TWIN SPACING IN NANOTWINNED COPPER FROM LAYER NUCLEATION

A (111) copper film that grows layer by layer gains a twin boundary each time a new layer starts in reversed stacking order. The mean distance between twin boundaries then follows from the competition between two kinds of nuclei:

  λ = h [1 + exp(ΔB/(kB T))]

  ΔB = Bt − Bn,  Bn = π h s²/g,  Bt = π h s²/(g − γt/h),  g > γt/h

This page derives the result twice, first from the energy of a nucleus and the statistics of layers, then from atom exchange at the nucleus edge and a balance of rates.

1. Model and conventions

The close-packed layers of an fcc crystal follow the order A, B, C or its reverse. A new layer either continues the order of the layers below it (normal) or reverses it (twinned). A reversal makes the layer beneath it a mirror plane, which is the twin boundary. Later layers count as normal if they continue the new order.

A layer starts as a circular disc of radius r and height h, where h is the spacing of the (111) layers. The symbols are:

  s    energy per area of the disc's side face, equal for both stackings
  γt   extra energy per area of a disc in twinned stacking
  η    nucleation overpotential, counted positive for deposition
  z    number of electrons per deposited atom
  Vm   molar volume of the metal
  g    free energy released per volume of deposit, g = zFη/Vm

The top face of the disc replaces an equal area of terrace, so its surface energy cancels. Both kinds of disc are covered by one symbol, the effective drive G:

  normal:   G = g
  twinned:  G = g − γt/h

Both values of G are taken as positive. Nuclei of each kind form at a constant rate per area,

  J = K exp(−B/(kB T)),

with the same prefactor K for both. Once a nucleus has formed, its layer covers the whole terrace before the next nucleus appears.

2. First derivation: energy maximum and layer statistics

Step 1, the barrier. The free energy of forming a disc has a side-face term, a drive term and, for twinned stacking, a fault term. With the effective drive it reads

  W(r) = 2π r h s − π r² h G.

Its derivative is 2πh(s − rG), which vanishes at

  r* = s/G.

The second derivative, −2πhG, is negative, so this is a maximum. Its height is

  B = 2πh s²/G − πh s²/G = πh s²/G.

Inserting the two values of G gives Bn and Bt. Their difference is

  ΔB = πh s² [1/(g − γt/h) − 1/g] = π s² γt / [g (g − γt/h)].

It is positive, so the twinned nucleus has the higher barrier.

Step 2, the chance of a reversal. On a complete terrace of area A, normal and twinned nuclei appear at the rates A Jn and A Jt. The probability that no nucleus has appeared by time t is exp[−A(Jn + Jt)t]. The first nucleus is therefore twinned with probability

  p = ∫₀^∞ A Jt exp[−A(Jn + Jt)t] dt = Jt/(Jn + Jt).

Equal prefactors give Jn/Jt = exp(ΔB/(kB T)), hence

  p = 1/[1 + exp(ΔB/(kB T))].

Step 3, the mean spacing. Start counting at one reversal. The next one comes m layers later if m − 1 normal layers are followed by one twinned layer:

  P(m) = (1 − p)^(m−1) p,  m = 1, 2, 3, …

Differentiating the geometric series Σ q^m = 1/(1 − q), summed from m = 0, with respect to q gives Σ m q^(m−1) = 1/(1 − q)². With q = 1 − p, the mean of m is p/p² = 1/p. Each layer has height h, so

  λ = h/p = h [1 + exp(ΔB/(kB T))].

3. Second derivation: atom exchange and a balance of rates

Step 1, one atom at the edge. Let Ω = Vm/NA be the volume per atom. An atom that joins the disc enlarges its area by Ω/h. Three contributions change the free energy:

  • Deposition releases Ωg.
  • In twinned stacking, the added area costs Ωγt/h.
  • The edge grows longer. For a circle, area grows by 2πr dr and perimeter by 2π dr, so the perimeter gains (Ω/h)/r. At an edge energy hs per length this costs Ωs/r.

The sum is Ω(s/r − G). Detailed balance links it to the rate k₊ of attachment and the rate k₋ of the reverse detachment:

  ln(k₋/k₊) = Ω(s/r − G)/(kB T).

Detachment is faster below r* = s/G and attachment is faster above it. This fixes the critical size without an energy function for the whole disc.

Step 2, the climb to critical size. Take the discs below r* to be in balance with single atoms on the terrace. Each step in size then multiplies the population by k₊/k₋. The population at critical size carries the factor exp(−Σ), where Σ is the sum of ln(k₋/k₊) over all steps. A disc holds N = πr²h/Ω atoms, so dN = 2πrh dr/Ω. Treating N as continuous turns the sum into an integral:

  Σ = (1/(kB T)) ∫₀^(s/G) (s/r − G) 2πrh dr
    = (2πh/(kB T)) [s²/G − s²/(2G)]
    = πh s²/(G kB T).

The exponent is B/(kB T) with B = πh s²/G, which again gives Bn and Bt. The number of starting sites and the frequency of passing the critical size make up K. The two critical discs have different edge lengths 2πr*, so the equality of K is a premise and does not follow from this step.

Step 3, thickness against twins. Let f be the fraction of time in which the terrace is complete and waits for a nucleus. Over a long time, layers start at the rate f A (Jn + Jt), and each adds the height h. The film thickens at the speed

  v = h f A (Jn + Jt).

Twin boundaries form at the rate f A Jt. The thickness grown per twin boundary is the ratio of the two:

  λ = v/(f A Jt) = h (1 + Jn/Jt) = h [1 + exp(ΔB/(kB T))].

Both f and A cancel, so neither the terrace size nor the time a layer needs to spread enters the spacing.

4. Numbers for a model film

The film is a model of (111) copper plated at constant overpotential from divalent ions, so z = 2. The conditions are η = 100 mV and T = 298 K. Three parameters are assumed: a cubic lattice parameter a = 0.36 nm, a side energy s = 1.0 J/m² and a fault energy γt = 0.04 J/m². The results belong to this model.

An fcc cell holds four atoms, so Ω = a³/4, and the layer spacing is h = a/√3. This gives:

  layer height h                   0.208 nm
  molar volume Vm                  7.02 cm³/mol
  drive g                          2.75 × 10⁹ J/m³
  fault term γt/h                  1.92 × 10⁸ J/m³
  critical radius, normal          0.364 nm
  critical radius, twinned         0.391 nm
  atoms in critical disc, normal   7.4
  atoms in critical disc, twinned  8.6
  barrier Bn                       1.484 eV
  barrier Bt                       1.595 eV
  ΔB/(kB T)                        4.35
  mean twin spacing λ              16.3 nm

The condition g > γt/h is met. It can be written as η > ηt, with

  ηt = γt Vm/(zFh) = 7.01 mV

in this model. At or below ηt the energy of a twinned disc rises with radius at every size, so no finite critical size exists.

Since g is proportional to η and g − γt/h to η − ηt, the barrier difference varies as

  ΔB ∝ 1/[η(η − ηt)].

A larger overpotential therefore lowers ΔB and brings the twins closer together. With all other parameters fixed:

  η = 80 mV:   ΔB/(kB T) = 6.93,   λ = 213 nm
  η = 100 mV:   ΔB/(kB T) = 4.35,   λ = 16.3 nm
  η = 120 mV:   ΔB/(kB T) = 2.98,   λ = 4.32 nm

As η grows without limit in the formula, ΔB tends to zero. Both stackings then become equally likely, and λ tends to 2h.

The mean twin spacing λ is plotted on a logarithmic scale against the overpotential η, with T = 298 K, a = 0.36 nm, s = 1.0 J/m² and γt = 0.04 J/m² held fixed. It falls steeply at low overpotential, then levels off towards the limit 2h = 0.416 nm, which it still exceeds at the right edge.

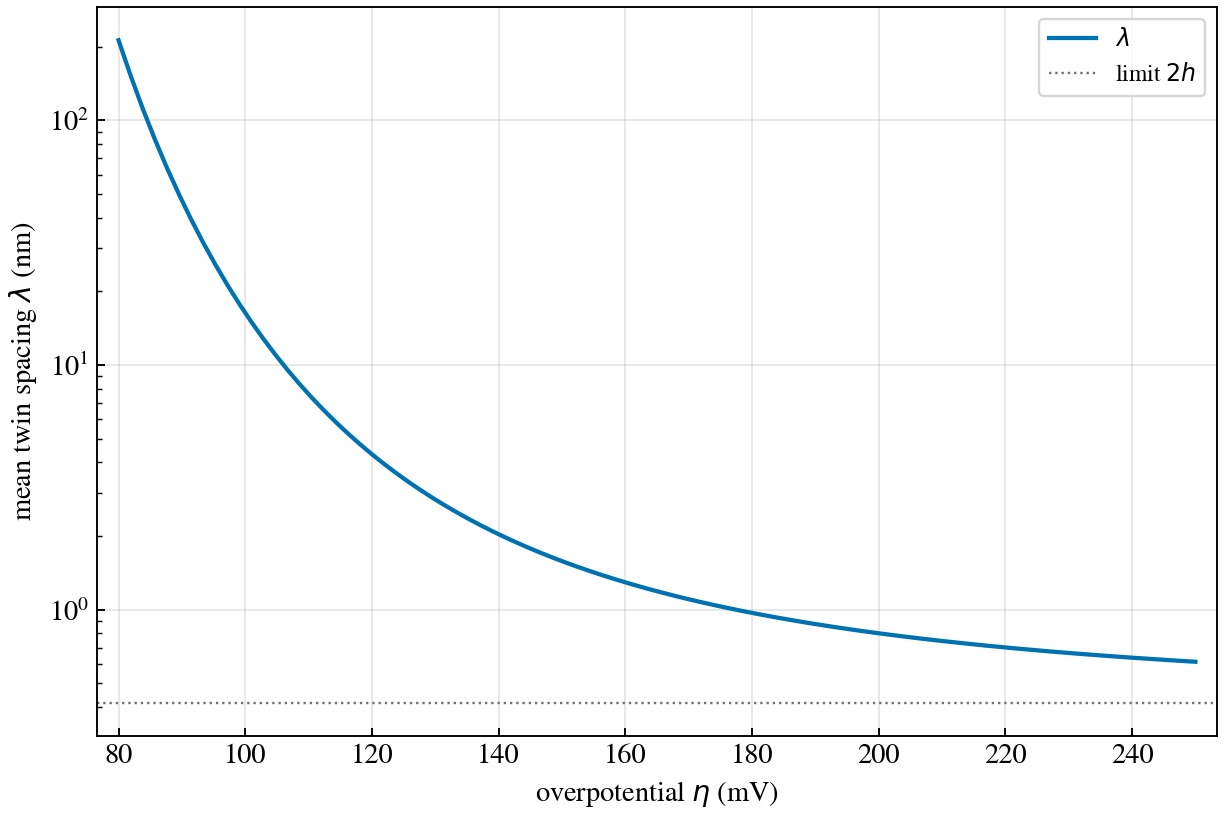

5. What each route assumes

Both routes assume:

  • circular discs one layer high, with a side energy s that depends on neither radius nor stacking;
  • a fault energy γt per area that does not depend on the distance to earlier twin boundaries;
  • constant η and T, with g > γt/h;
  • equal prefactors K for the two kinds of nuclei;
  • one nucleus per layer, and no loss of twin boundaries after growth.

The first route also assumes:

  • a free energy W(r) defined for the whole disc, whose maximum sets the exponent of the nucleation rate;
  • independent choices of stacking in successive layers. In return it gives the full distribution P(m) of spacings as well as the mean.

The second route also assumes:

  • detailed balance for each exchange of an atom at the edge;
  • a balanced population of discs below critical size, and a number of atoms that can be treated as continuous;
  • averages over a time long enough to contain many twin boundaries. It gives the mean spacing without using the distribution P(m).